\section{Separating partial structure factors by contrast variation}

\subsection{Premises and conventions}

A macroscopic, isotropic glass contains $N$ atoms of $n$ elements with atomic fractions $c_\alpha>0$, where $\sum_\alpha c_\alpha=1$, and total number density $\rho$. Neutrons are scattered once, and the intensity at wavevector transfer $\mathbf Q$ is taken in the static approximation. The scattering length $b_j$ of nucleus $j$ is real. Isotopes and nuclear spin states are distributed at random over the sites of their element, independently of each other and of the atomic positions. The mean scattering length of element $\alpha$ is $b_\alpha$, and the mean of the square is $\overline{b^2_\alpha}$.

A \emph{contrast} is a sample with a particular set of mean lengths $(b_1,\dots,b_n)$, prepared by choosing isotopic compositions. All contrasts are assumed to share the same $c_\alpha$, $\rho$ and atomic pair correlations. The intensities are normalised to an absolute scale, and the mean lengths are known without error.

\subsection{From the intensity to the partials}

The differential cross-section per atom is
\begin{equation}
I(\mathbf Q)=\frac1N\Big\langle\sum_{j,k}b_jb_k\,e^{i\mathbf Q\cdot(\mathbf r_j-\mathbf r_k)}\Big\rangle .
\label{eq:intensity}
\end{equation}
The terms with $j=k$ give $\sum_\alpha c_\alpha\overline{b^2_\alpha}$. For $j\neq k$ the two scattering lengths are independent, so the mean of their product is $b_\alpha b_\beta$ when $j$ belongs to $\alpha$ and $k$ to $\beta$. Therefore
\begin{equation}
I(\mathbf Q)=\sum_\alpha c_\alpha\overline{b^2_\alpha}
+\sum_{\alpha,\beta}b_\alpha b_\beta\,
\frac1N\Big\langle\sum_{j\in\alpha}\sum_{\substack{k\in\beta\\k\ne j}}
e^{i\mathbf Q\cdot(\mathbf r_j-\mathbf r_k)}\Big\rangle .
\label{eq:selfdistinct}
\end{equation}

Let $\rho c_\beta g_{\alpha\beta}(r)$ be the mean density of $\beta$ atoms at distance $r$ from an $\alpha$ atom. There are $Nc_\alpha$ atoms of element $\alpha$, so the last average, divided by $N$, equals $c_\alpha c_\beta\rho\int g_{\alpha\beta}(r)e^{i\mathbf Q\cdot\mathbf r}\,d^3r$. Away from the forward direction the Fourier transform of a constant vanishes in the limit of large volume, and $g_{\alpha\beta}$ may be replaced by $g_{\alpha\beta}-1$. With the Faber--Ziman convention
\begin{equation}
S_{\alpha\beta}(Q)=1+\rho\int\big[g_{\alpha\beta}(r)-1\big]e^{i\mathbf Q\cdot\mathbf r}\,d^3r ,
\label{eq:FZ}
\end{equation}
subtraction of the self term leaves
\begin{equation}
F(Q)=I(Q)-\sum_\alpha c_\alpha\overline{b^2_\alpha}
=\sum_{\alpha,\beta}c_\alpha c_\beta b_\alpha b_\beta\,[S_{\alpha\beta}(Q)-1].
\label{eq:F}
\end{equation}

\subsection{How many contrasts are needed}

Exchanging $j$ and $k$ in \eqref{eq:selfdistinct} replaces $\mathbf Q$ by $-\mathbf Q$, which changes nothing in an isotropic system. Hence $S_{\alpha\beta}=S_{\beta\alpha}$. The unknowns at each $Q$ are $n$ like-atom partials and $n(n-1)/2$ unlike-atom partials, in total
\begin{equation}
M=n+\frac{n(n-1)}2=\frac{n(n+1)}2 .
\label{eq:M}
\end{equation}
Each contrast supplies one linear equation. Fewer than $M$ equations have a coefficient matrix with a nonzero null vector, which can be added to any solution, so at least $M$ contrasts are necessary.

A suitable choice of $M$ contrasts is also sufficient if the accessible sets $(b_1,\dots,b_n)$ fill an open region. Suppose that every possible row of coefficients were orthogonal to one fixed vector $z$. Then
\begin{equation}
\sum_\alpha c_\alpha^2z_{\alpha\alpha}b_\alpha^2
+\sum_{\alpha<\beta}2c_\alpha c_\beta z_{\alpha\beta}b_\alpha b_\beta=0
\end{equation}
throughout that region. A polynomial that vanishes on an open region has vanishing coefficients, and since all $c_\alpha>0$, it follows that $z=0$. The rows therefore span all $M$ dimensions, and $M$ linearly independent ones can be selected.

The number $M$ alone does not guarantee a solution. If $b_1$ alone is varied, each row is a quadratic polynomial in $b_1$ with fixed vector coefficients, so the rows span at most three dimensions. For $n\ge3$ this is less than $M$.

\subsection{The binary system}

For $n=2$ let contrast $i$ have $b_1=x_i$ and $b_2=y_i$. Define the vectors $\mathbf f=(F_1,F_2,F_3)^{T}$ and $\mathbf h=(S_{11}-1,\,S_{12}-1,\,S_{22}-1)^{T}$. Equation \eqref{eq:F} becomes
\begin{equation}
\mathbf f=A\mathbf h,\qquad
A_{i\,\cdot}=\big(c_1^2x_i^2,\;2c_1c_2x_iy_i,\;c_2^2y_i^2\big).
\label{eq:A}
\end{equation}
Taking the concentration factors out of the columns, and $y_i^2$ out of row $i$, leaves rows $(t_i^2,t_i,1)$ with $t_i=x_i/y_i$. Their Vandermonde determinant is $(t_1-t_2)(t_1-t_3)(t_2-t_3)$. With
\begin{equation}
m_{ij}=x_iy_j-x_jy_i=y_iy_j(t_i-t_j)
\end{equation}
the factors $y_i^2$ are absorbed, and
\begin{equation}
\det A=2c_1^3c_2^3\,m_{12}m_{13}m_{23}.
\label{eq:det}
\end{equation}
Three contrasts thus determine the three partials if and only if the ratios $b_1:b_2$ are pairwise different. Multiplying both lengths of a sample by a common factor supplies no new contrast.

\subsection{First and second differences}

Take two contrasts with the same $b_2=y$. The 2--2 terms in \eqref{eq:A} are equal and cancel in the first difference:
\begin{equation}
F_1-F_2=c_1^2(x_1^2-x_2^2)(S_{11}-1)+2c_1c_2\,y\,(x_1-x_2)(S_{12}-1).
\label{eq:first}
\end{equation}
Division by $x_1-x_2$ gives
\begin{equation}
D_{12}=\frac{F_1-F_2}{x_1-x_2}=c_1^2(x_1+x_2)(S_{11}-1)+2c_1c_2\,y\,(S_{12}-1).
\end{equation}
A third contrast with the same $y$ gives $D_{23}$ in the same way. The 1--2 terms of $D_{12}$ and $D_{23}$ are equal, so that
\begin{equation}
S_{11}-1=\frac{1}{c_1^2}\,\frac{D_{12}-D_{23}}{x_1-x_3}.
\label{eq:second}
\end{equation}
This second divided difference isolates $S_{11}$.

The construction extends to samples in which $b_2$ also changes, provided $y_i\neq0$. The quotient $F_i/y_i^2$ is a quadratic polynomial in $t_i$ whose leading coefficient is $c_1^2(S_{11}-1)$. The second divided difference with respect to $t$ extracts this coefficient:
\begin{equation}
c_1^2(S_{11}-1)=\sum_{i}\frac{F_i/y_i^2}{(t_i-t_j)(t_i-t_k)}
=\sum_i\frac{y_jy_k}{m_{ij}m_{ik}}\,F_i ,
\label{eq:general}
\end{equation}
where $j$ and $k$ are the two samples other than $i$. For equal $y_i$ this reduces to \eqref{eq:second}.

\subsection{Error amplification}

Let the data carry an error $\delta\mathbf f$. Linearity gives $\delta\mathbf h=A^{-1}\delta\mathbf f$. In the Euclidean norm and its induced matrix norm,
\begin{equation}
\|\delta\mathbf h\|\le\|A^{-1}\|\,\|\delta\mathbf f\|,\qquad
\|\mathbf f\|\le\|A\|\,\|\mathbf h\| .
\end{equation}
Multiplying the two inequalities and dividing by $\|\mathbf h\|\,\|\mathbf f\|$, for nonzero $\mathbf h$, yields
\begin{equation}
\frac{\|\delta\mathbf h\|}{\|\mathbf h\|}\le
\kappa\,\frac{\|\delta\mathbf f\|}{\|\mathbf f\|},\qquad
\kappa=\|A\|\,\|A^{-1}\|=\frac{s_{\max}}{s_{\min}},
\label{eq:kappa}
\end{equation}
where $s_{\max}$ and $s_{\min}$ are the largest and smallest singular values of $A$. Equality holds when $\mathbf h$ lies along the right singular vector of $s_{\max}$ and $\delta\mathbf f$ along the left singular vector of $s_{\min}$, because both preceding inequalities are then equalities. The condition number $\kappa$ is therefore the largest possible amplification of the relative error; a particular pair $\mathbf h$, $\delta\mathbf f$ may be amplified less.

For independent errors of zero mean and common standard deviation $\sigma_F$, the covariance matrix of $\mathbf h$ is $\sigma_F^2A^{-1}(A^{-1})^{T}$, and hence
\begin{equation}
\sigma(h_k)=\sigma_F\sqrt{\big[(A^{T}A)^{-1}\big]_{kk}} .
\label{eq:cov}
\end{equation}

For a series in $b_1$ alone, order the samples as $x_1>x_2>x_3$ and write $p=x_1-x_2$, $q=x_2-x_3$ and $\Delta=p+q$. The coefficients of $F_1,F_2,F_3$ in \eqref{eq:second} are $1/(p\Delta)$, $-1/(pq)$ and $1/(q\Delta)$, each divided by $c_1^2$. Adding their squares gives
\begin{equation}
\sigma(S_{11})=\frac{\sigma_F}{c_1^2}\,\frac{\sqrt{p^2+q^2+\Delta^2}}{pq\Delta}
\ge\frac{2\sqrt6\,\sigma_F}{c_1^2\Delta^2}.
\label{eq:optimum}
\end{equation}
The bound follows from $p^2+q^2\ge\Delta^2/2$ and $pq\le\Delta^2/4$, both with equality at $p=q$. For fixed end points the middle sample is thus best placed halfway. Even then, halving the available span $\Delta$ quadruples the error of $S_{11}$.

\subsection{Illustration: GeSe$_2$ glass}

Let element 1 be Ge and element 2 be Se, so that $c_1=1/3$ and $c_2=2/3$. The following scattering lengths are assumed parameters of a model glass with this composition. Two Ge isotopic compositions have mean lengths of 10 fm and 5 fm, and two Se compositions have 8 fm and 12 fm. An equal mixture by atom number of the two Ge compositions has the arithmetic mean, 7.50 fm. The standard deviation of each $F_i$ is assumed to be $\sigma_F=$ 0.1 fm$^2$.

Two sets of three contrasts are compared, with lengths $(b_{\rm Ge},b_{\rm Se})$ in fm:
\begin{itemize}
\item Ge series: (10, 8), (7.50, 8), (5, 8).
\item Crossed set: (10, 8), (10, 12), (5, 12).
\end{itemize}

In the Ge series, the first difference \eqref{eq:first} between the two end samples contains $S_{\rm GeGe}-1$ with weight 8.33 fm$^2$ and $S_{\rm GeSe}-1$ with weight 17.8 fm$^2$; the Se--Se term is absent. The second difference isolates $S_{\rm GeGe}$, and the halfway position of the middle sample gives equality in \eqref{eq:optimum}. Inserting both sets into \eqref{eq:A}, \eqref{eq:kappa} and \eqref{eq:cov} gives

\begin{center}
\begin{tabular}{lcccc}
\hline
Set & $\kappa$ & $\sigma(S_{\rm GeGe})$ & $\sigma(S_{\rm GeSe})$ & $\sigma(S_{\rm SeSe})$\\
\hline
Ge series & 137 & 0.176 & 0.0831 & 0.0367\\
Crossed set & 71.5 & 0.0571 & 0.0218 & 0.00750\\
\hline
\end{tabular}
\end{center}

In both sets $S_{\rm GeGe}$ has the largest error of the three partials. The span of $b_{\rm Ge}$ is the same, but the crossed set extends the ratio $b_{\rm Ge}/b_{\rm Se}$ from 1.25 down to 0.417, whereas the Ge series stops at 0.625. The error of $S_{\rm GeGe}$ is smaller in the crossed set by a factor of 3.09.

The Ge series and the crossed set are compared in the figure through $\sigma(S_{\rm GeGe})$ as the lower Ge length is varied, with the upper one fixed at 10 fm, the Se lengths at 8 and 12 fm, and $\sigma_F=$ 0.1 fm$^2$; the middle sample of the Ge series stays halfway. The crossed set has the smaller error over the whole range shown. As the two Ge lengths approach each other, both errors grow, but that of the Ge series grows faster, so the advantage of the crossed set increases.

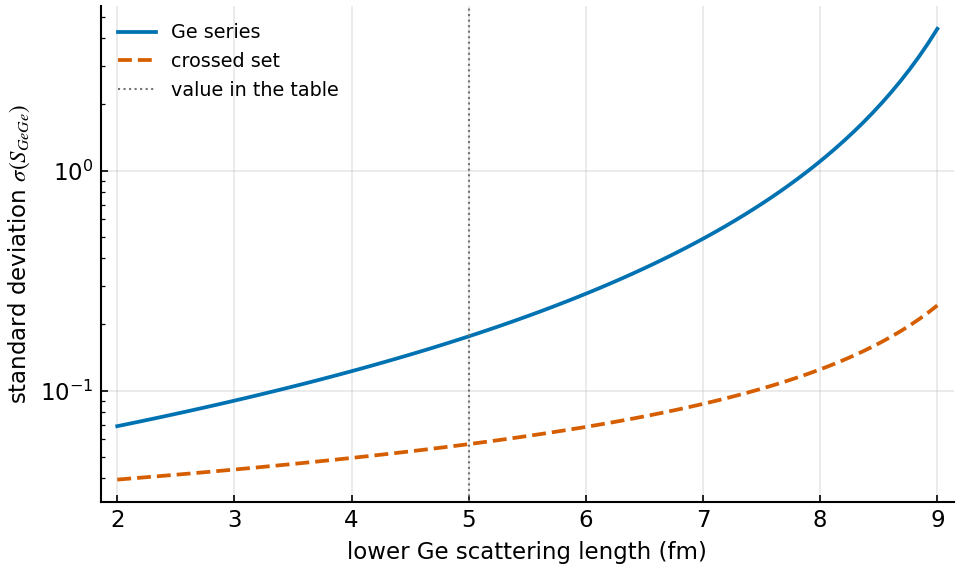

The condition numbers state the corresponding worst case. By \eqref{eq:kappa}, a relative error $\|\delta\mathbf f\|/\|\mathbf f\|$ below $1/\kappa$ guarantees that the error vector of the partials is shorter than $\mathbf h$ itself. This threshold is 0.730\% for the Ge series and 1.40\% for the crossed set. In this model, varying both elements therefore relaxes the demand on the data while still using three samples.